Slopes and kinks of Ellingham lines, with a model Zn/ZnO line crossing the C/CO line

An Ellingham line shows the standard Gibbs energy of oxidation against temperature, with every reaction written for one mole of O₂. This guide derives its slope, its kinks and the condition under which carbon can reduce an oxide. At each "Predict", cover the lines below and answer first.

1. Premises and conventions

The reaction for a metal M and its oxide MₓOᵧ is

(2x/y) M + O₂ = (2/y) MₓOᵧ.

T is the absolute temperature and p° = 1 bar is the standard pressure. Gases are ideal, and the standard state of each gas is the pure gas at p°. The standard state of a solid or liquid is the pure phase at p°. M and the oxide are each taken in the phase that is stable at T and p°.

Write g, h and s for the standard molar Gibbs energy, enthalpy and entropy, so that g = h − Ts. The ordinate of the line is

ΔG°(T) = (2/y) g(oxide) − (2x/y) g(M) − g(O₂).

ΔH° and ΔS° are the same combinations of h and s. All three are counted per mole of O₂.

2. The slope

Predict: ΔG° = ΔH° − TΔS°, and both ΔH° and ΔS° may depend on T. Does their dependence on T add anything to the slope?

For one mole of a pure phase, dg = −s dT + v dp, where v is the molar volume. The pressure is held at p°, so dp = 0 and dg/dT = −s. Inserting this for each substance gives

dΔG°/dT = −(2/y) s(oxide) + (2x/y) s(M) + s(O₂) = −ΔS°.

So nothing is added. The same follows from the heat capacities. With ΔCp° the same combination of molar heat capacities at p°, dΔH°/dT = ΔCp° and T dΔS°/dT = ΔCp°, and these two terms cancel in the derivative of ΔH° − TΔS°.

The slope is therefore −ΔS° at every T between transitions. Where ΔCp° = 0, both ΔH° and ΔS° are constant and the line is straight.

3. What happens to one substance at a transition

Let a substance change from phase α to phase β on heating, at temperature Tₜ and pressure p°. Let the transition be of first order, with latent heat L = h(β) − h(α) ≠ 0 at Tₜ.

Predict: which of g, h and s jump at Tₜ?

The two phases coexist in equilibrium at Tₜ, so g(α) = g(β) there. Thus g is continuous. Writing this equality as h(α) − Tₜ s(α) = h(β) − Tₜ s(β) gives

s(β) − s(α) = L/Tₜ.

So h jumps by L and s jumps by L/Tₜ.

The sign of L also follows. Below Tₜ phase α is stable, so g(β) − g(α) > 0. Above Tₜ phase β is stable, so g(β) − g(α) < 0. The difference passes from positive to negative, so its derivative at Tₜ, which is −L/Tₜ, cannot be positive. Since L ≠ 0, it follows that L > 0.

4. The kinks of the line

Predict: the metal melts. Does the line jump, and does it become steeper upward or less steep?

ΔG° is a sum of continuous functions g with fixed coefficients, so the line has no jump. Its slope is −ΔS°, so the slope changes by minus the jump of ΔS°.

For a transition of the metal with latent heat L_M per mole of M, s(M) rises by L_M/Tₜ. It enters ΔS° with the coefficient −(2x/y). Hence

slope after − slope before = +(2x/y) L_M/Tₜ.

For a transition of the oxide with latent heat L_ox per mole of MₓOᵧ, s(oxide) rises by L_ox/Tₜ. It enters ΔS° with the coefficient +(2/y). Hence

slope after − slope before = −(2/y) L_ox/Tₜ.

A transition of the metal bends the line upward, and a transition of the oxide bends it downward.

If the line is straight on both sides of a metal transition, continuity and the slope change together give, for T > Tₜ,

ΔG°(T) = [earlier line, extended to T] + (2x/y) L_M (T/Tₜ − 1).

The added term is zero at Tₜ and positive above it.

5. The two carbon lines

Carbon can be oxidised in two ways, again per mole of O₂:

C + O₂ = CO₂, with ΔS° = [s(CO₂) − s(O₂)] − s(C),
2C + O₂ = 2CO, with ΔS° = s(CO) + [s(CO) − s(O₂)] − 2s(C).

Predict: which line has the larger slope in magnitude, if the gases have similar molar entropies and the solid has a much smaller one?

In the first reaction one mole of gas replaces another, and a difference of gas entropies remains. In the second, one mole of gas becomes two, and a whole gas entropy s(CO) remains.

To put numbers in, take a model with assumed molar entropies at an assumed reference temperature of 1000 K: 240 for O₂, 270 for CO₂, 235 for CO and 25 for solid carbon, all in J/(mol K). Assume also that ΔCp° = 0 for both reactions and that carbon stays in one solid phase. Then both slopes are constant:

C/CO₂: −ΔS° = −5.00 J/(mol K),
C/CO: −ΔS° = −180 J/(mol K).

In this model the C/CO₂ line is nearly flat, with a slope less than a twentieth of the other in magnitude, and the C/CO line falls.

6. What a crossing means

Subtract the oxidation of the metal from the oxidation of carbon to CO. The O₂ cancels:

(2/y) MₓOᵧ + 2C = (2x/y) M + 2CO,
ΔG°(reduction) = ΔG°(C/CO) − ΔG°(M/oxide).

At fixed T and p, a reaction proceeds in the direction that lowers the Gibbs energy. With every substance in its standard state, carbon therefore reduces the oxide when the C/CO line lies below the oxide line. At the crossing, all these standard states are in equilibrium with one another.

Predict: does a falling C/CO line by itself guarantee a crossing?

Define the height difference D(T) = ΔG°(M/oxide) − ΔG°(C/CO). From section 2, between kinks,

dD/dT = ΔS°(C/CO) − ΔS°(M/oxide).

Suppose that D(T₀) < 0 at some temperature T₀, and that dD/dT ≥ c for all T > T₀ between kinks, with a constant c > 0. Since D is continuous, integration gives

D(T) ≥ D(T₀) + c (T − T₀).

The right side reaches zero at T₀ + |D(T₀)|/c, so D has a zero T* no later than that. D increases strictly, so T* is the one crossing above T₀, and D > 0 at all higher T.

The falling line is not enough by itself. If the oxide line lies lower at T₀ and falls at least as steeply as the C/CO line at all higher T, then dD/dT ≤ 0 between kinks, D stays negative and there is no crossing above T₀. A crossing is guaranteed if the difference of slopes stays above a positive bound for all T > T₀. Each oxide transition lowers dD/dT by (2/y) L_ox/Tₜ, so for this guarantee the bound has to hold after that transition too.

7. Numerical illustration: a model Zn/ZnO pair

For ZnO, x = y = 1, and the reaction is 2Zn + O₂ = 2ZnO. Both coefficients 2x/y and 2/y equal 2.

The following thermochemical values are assumed parameters of a model pair, so the results belong to the model:

Solid Zn segment: ΔH° = −700 kJ/mol and ΔS° = −200 J/(mol K), per mole of O₂.
Melting of Zn: Tₘ = 700 K, Lₘ = 7 kJ per mole of Zn.
Boiling of Zn at p°: T_b = 1200 K, L_b = 120 kJ per mole of Zn.
C/CO line: ΔH° = −225 kJ/mol per mole of O₂, with the entropies of section 5.

Assume also that ΔCp° = 0 within each segment and that ZnO has no transition in the range considered.

Predict: which of the two kinks is stronger?

The slope changes are 2Lₘ/Tₘ = 20.0 J/(mol K) at melting and 2L_b/T_b = 200 J/(mol K) at boiling. The boiling kink is stronger. The slopes of the three segments are

solid Zn: 200 J/(mol K),
liquid Zn: 220 J/(mol K),
Zn vapour: 420 J/(mol K).

Now follow the line upward in temperature. At Tₘ its height is ΔH° − TₘΔS° = −560 kJ/mol. Adding the liquid slope times (T_b − Tₘ) gives −450 kJ/mol at T_b. The C/CO line at T_b stands at −441 kJ/mol.

Predict: has the crossing already happened at T_b?

The oxide line is still lower, by 9.00 kJ/mol, so D(T_b) < 0. The C/CO line falls and all three oxide segments rise, so D increases throughout. Hence there is no crossing below T_b, and the crossing lies on the vapour segment.

There dD/dT is constant and equals the vapour slope plus ΔS°(C/CO), which is 600 J/(mol K). The bound of section 6, taken from T₀ = T_b, then holds with equality:

T* = T_b + |D(T_b)|/(dD/dT) = 1200 K + 15.0 K = 1215 K.

A second route uses the added terms of section 4. Setting the two lines equal on the vapour segment gives

ΔH°(Zn/ZnO) − TΔS°(Zn/ZnO) + 2Lₘ(T/Tₘ − 1) + 2L_b(T/T_b − 1) = ΔH°(C/CO) − TΔS°(C/CO),

where ΔH°(Zn/ZnO) and ΔS°(Zn/ZnO) are the solid-segment values. Collecting the terms in T,

T* = [ΔH°(C/CO) − ΔH°(Zn/ZnO) + 2Lₘ + 2L_b] / [ΔS°(C/CO) − ΔS°(Zn/ZnO) + 2Lₘ/Tₘ + 2L_b/T_b] = 1215 K.

Both lines stand at −443.7 kJ/mol there.

Predict: if both kinks were left out, would the calculated crossing be too low or too high?

Extending the solid segment gives [ΔH°(C/CO) − ΔH°(Zn/ZnO)] / [ΔS°(C/CO) − ΔS°(Zn/ZnO)] = 1250 K, which is too high. The metal transitions raise the oxide line, so the falling C/CO line meets it at a lower temperature.

The Zn/ZnO line bends upward slightly at Tₘ = 700 K and sharply at T_b = 1200 K, then meets the falling C/CO line just above T_b. Both lines are drawn as ΔG° per mole of O₂ against T, at fixed pressure p° and with the model's ΔH° and ΔS° constant within each segment. The solid Zn segment, extended without kinks, stays lower and meets the C/CO line only to the right of T*.

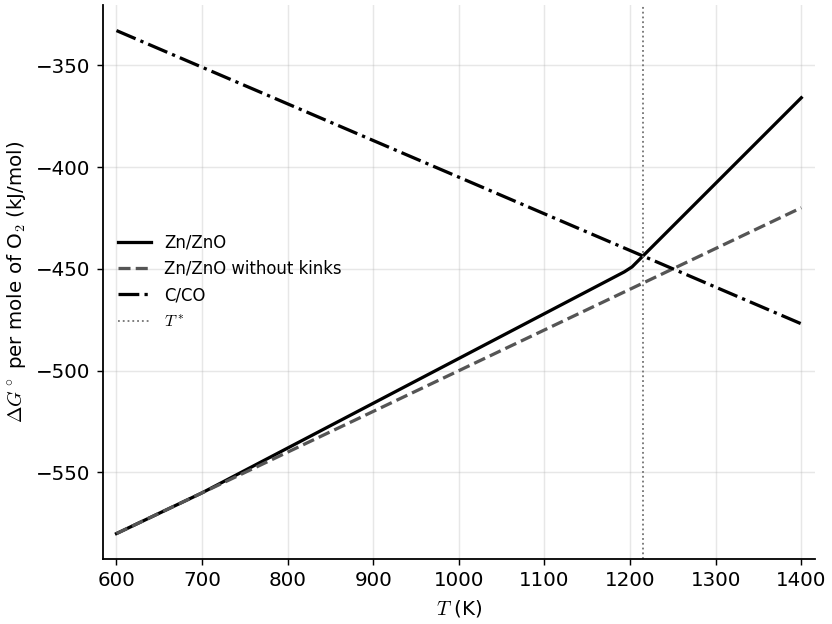

Above T* = 1215 K, carbon reduces the model ZnO to Zn vapour when the vapour and CO each have the partial pressure p° and the solids are pure.